## How fast does a thickness ripple level out under an imprint template?

*I press a fused silica template, 1.1 mm thick, onto liquid resist on a flat wafer. The residual layer is filled and 20 nm thick on average, but its thickness still has a long, shallow ripple. How does the decay rate depend on the wavelength, and what lateral length has levelled after a time $t$? Would a hold of 1 s before curing remove a ripple of 30 mm wavelength?*

---

### Short answer

For a ripple of wavenumber $k=2\pi/\lambda$ that is long compared with the template thickness $d$, the amplitude decays as $e^{-\Gamma t}$ with

$$\Gamma=\frac{B\,h_0^3\,k^6}{12\mu},\qquad B=\frac{E\,d^3}{12(1-\nu^2)} .$$

Here $h_0$ is the mean layer thickness, $\mu$ the resist viscosity, and $B$ the bending stiffness of a template with Young's modulus $E$ and Poisson ratio $\nu$. Four powers of $k$ come from bending and two from viscous flow.

### Premises

1. The wafer is rigid and flat. The template is a uniform elastic plate, flat when unloaded, with no in-plane tension and an unstretched midplane.
2. The resist is an incompressible Newtonian liquid that fills the gap and does not slip on either wall. Inertia of liquid and plate is neglected.
3. The ripple varies along $x$ and is uniform along $y$. The system is periodic in $x$, with no net flow through a period.
4. The load on the back of the template, including its weight, is a uniform pressure $p_e$. Gravity in the liquid and surface forces across the layer are neglected.
5. The ripple is shallow and long: its amplitude is much less than $h_0$, $kh_0\ll1$, and $kd\ll1$. The last condition permits Kirchhoff plate theory.

Let $z$ point upward from the wafer, and let $h(x,t)=h_0+\eta(x,t)$ be the layer thickness. Because the gap is filled, $\eta$ is also the deflection of the template.

### Step 1: bending sets the pressure

Let $\zeta$ be the height above the plate's midplane. In Kirchhoff theory the strain along $x$ is $-\zeta\,\partial_x^2\eta$. There is no strain along $y$, so the stress is $E/(1-\nu^2)$ times this strain. The bending energy per area is therefore

$$\frac12\int_{-d/2}^{d/2}\frac{E}{1-\nu^2}\,\zeta^2(\partial_x^2\eta)^2\,d\zeta=\frac B2(\partial_x^2\eta)^2 .$$

For a virtual deflection $\delta\eta$, the change in bending energy equals the work of the net pressure:

$$\int B\,\partial_x^2\eta\;\partial_x^2\delta\eta\,dx=\int(p-p_e)\,\delta\eta\,dx .$$

Integrate the left side by parts twice over one period. The boundary terms cancel, and since $\delta\eta$ is arbitrary,

$$p-p_e=B\,\partial_x^4\eta .$$

For $\eta\propto\cos kx$ this is $Bk^4\eta$, so the pressure is highest where the layer is thickest.

### Step 2: the pressure gradient drives a flow

With $kh_0\ll1$, lubrication theory applies: $p$ does not vary across the gap, and the horizontal velocity $u$ obeys $\mu\,\partial_z^2u=\partial_xp$. Setting $u=0$ at $z=0$ and $z=h$ gives

$$u=-\frac{\partial_xp}{2\mu}\,z(h-z),\qquad q=\int_0^hu\,dz=-\frac{h^3}{12\mu}\,\partial_xp ,$$

where $q$ is the volume flux per unit length along $y$. Volume conservation, $\partial_th+\partial_xq=0$, then gives

$$\partial_th=\frac1{12\mu}\,\partial_x\!\left(h^3\,\partial_xp\right).$$

**The tilting wall.** Taking $u=0$ at the template needs a justification, because a bending plate also rotates. Its lower face lies $d/2$ below the midplane and moves sideways by $(d/2)\,\partial_x\eta$. This motion drags along a flux $(h_0d/4)\,\partial_x\partial_t\eta$. In the conservation law, that flux changes the term $\partial_t\eta$ by the relative amount

$$\varepsilon=\tfrac14k^2h_0d .$$

The pressure-driven flow also exerts a shear force $-(h_0/2)\,\partial_xp$ per area on the lower face. Acting at the lever arm $d/2$, it changes the pressure term in the plate equation by the same relative amount $\varepsilon$. The shear of the dragged flow changes the bending term by $\varepsilon^2/3$. Since $kh_0\ll1$ and $kd\ll1$, all three corrections are dropped.

### Step 3: combine and linearise

Inserting the bending pressure gives

$$\partial_th=\frac B{12\mu}\,\partial_x\!\left(h^3\,\partial_x^5h\right).$$

The factor $\partial_x^5h=\partial_x^5\eta$ is already of first order in the ripple. To first order, $h^3$ may therefore be replaced by $h_0^3$:

$$\partial_t\eta=\frac{B\,h_0^3}{12\mu}\,\partial_x^6\eta .$$

For $\eta=a(t)\cos kx$, six derivatives give $\partial_x^6\eta=-k^6\eta$. Hence

$$\dot a=-\Gamma a,\qquad \Gamma=\frac{B\,h_0^3\,k^6}{12\mu}.$$

### Step 4: check the factor with energy

The mean bending energy per area is $U=Bk^4a^2/4$. The viscous dissipation per area is

$$\int_0^{h_0}\mu(\partial_zu)^2dz=\frac{h_0^3}{12\mu}(\partial_xp)^2 .$$

With $\partial_xp=-Bk^5a\sin kx$, its mean over a period is $D=h_0^3B^2k^{10}a^2/(24\mu)$. The uniform load does no net work because the mean thickness is constant. Thus $\dot U=-D$. Since $U\propto a^2$, also $\dot U=-2\Gamma U$, and

$$\Gamma=\frac D{2U}=\frac{B\,h_0^3\,k^6}{12\mu},$$

in agreement with Step 3.

### Step 5: the levelling length

Define

$$\ell(t)=\left(\frac{B\,h_0^3\,t}{12\mu}\right)^{1/6}.$$

Then $a(t)=a(0)\,e^{-(k\ell)^6}$. The wavelength whose amplitude has fallen to $1/e$ is $\Lambda=2\pi\ell$. A ripple of wavelength $2\Lambda$ still keeps the fraction $e^{-1/64}$, or 98.4 %, of its amplitude, while one of wavelength $\Lambda/2$ keeps $e^{-64}$, provided that both satisfy $kd\ll1$.

At the levelling edge $k=1/\ell$, so the plate condition becomes $\ell\gg d$. The length $\ell$ reaches $d$ at the time

$$t_d=\frac{12\mu d^6}{B\,h_0^3}=144\,(1-\nu^2)\,\frac{\mu}{E}\left(\frac d{h_0}\right)^3 .$$

The formula for $\ell(t)$ therefore describes levelling at times for which $(t/t_d)^{1/6}\gg1$.

### Your template in numbers

As a model of your template and resist, I take the assumed values $E=$ 70 GPa, $\nu=$ 0.2 and $\mu=$ 0.01 Pa s. I also assume an initial ripple amplitude of 1 nm. With $d=$ 1.1 mm, $h_0=$ 20 nm and $\lambda=$ 30 mm:

| Quantity | Value |
|---|---|
| Bending stiffness $B$ | 8.09 N m |
| $kd$ | 0.230 |
| $kh_0$ | 4.19 × 10⁻⁶ |
| Initial pressure amplitude $Bk^4a$ | 15.6 Pa |
| Decay time $1/\Gamma$ | 2.20 × 10⁷ s, or 254 days |
| Fraction of amplitude lost in 1 s | 4.55 × 10⁻⁸ |
| $t_d$ | 3290 s |

So the hold does not remove the 30 mm ripple in this model.

Nor can the hold time simply be inserted into the levelling length. That would give $\ell=$ 0.285 mm, which is less than the template thickness and contradicts $\ell\gg d$. The decay time of the 30 mm ripple comes from a wavenumber with $kd=$ 0.230, and by that time $\ell$ has grown to 4.77 mm, or 4.34 template thicknesses.

The plot below shows the fraction of the ripple amplitude that remains after four times $t$, as a function of wavelength, for $d=$ 1.1 mm, $h_0=$ 20 nm and the assumed $E$, $\nu$ and $\mu$. After the 1 s hold the curve is still flat at full amplitude, whereas at the much later times short ripples have levelled and long ones remain. Each tenfold increase in time moves the levelling edge to a wavelength only 1.47 times longer.

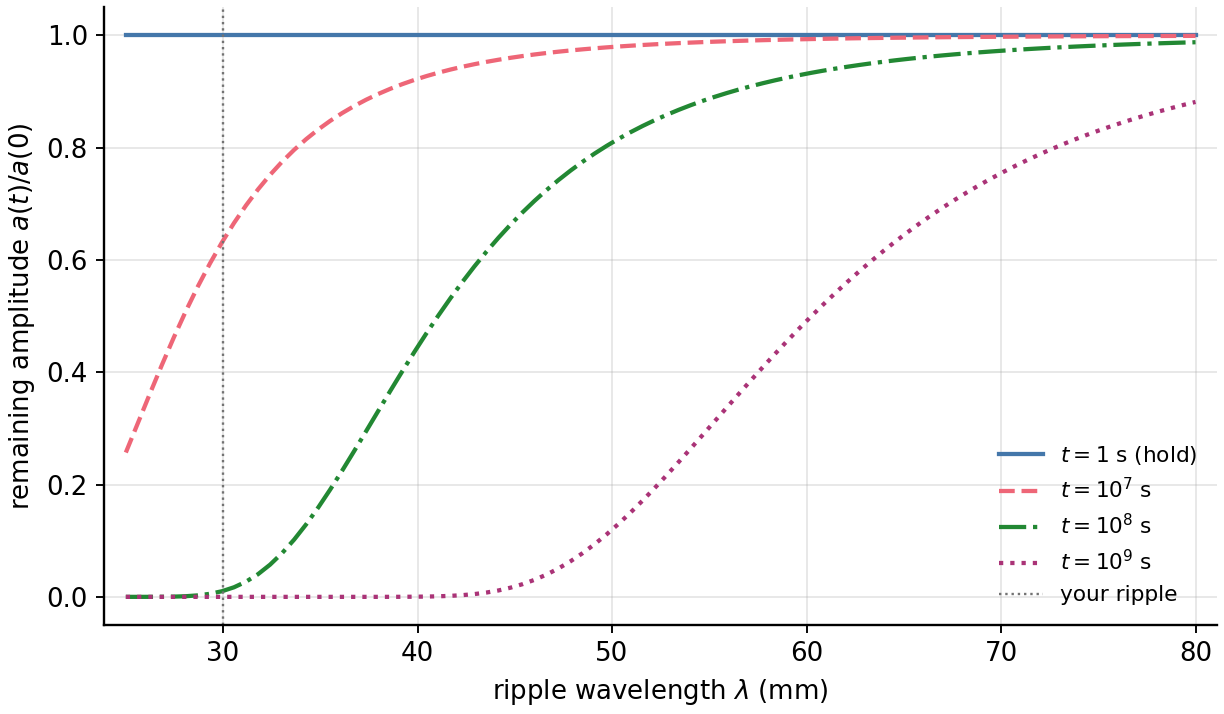

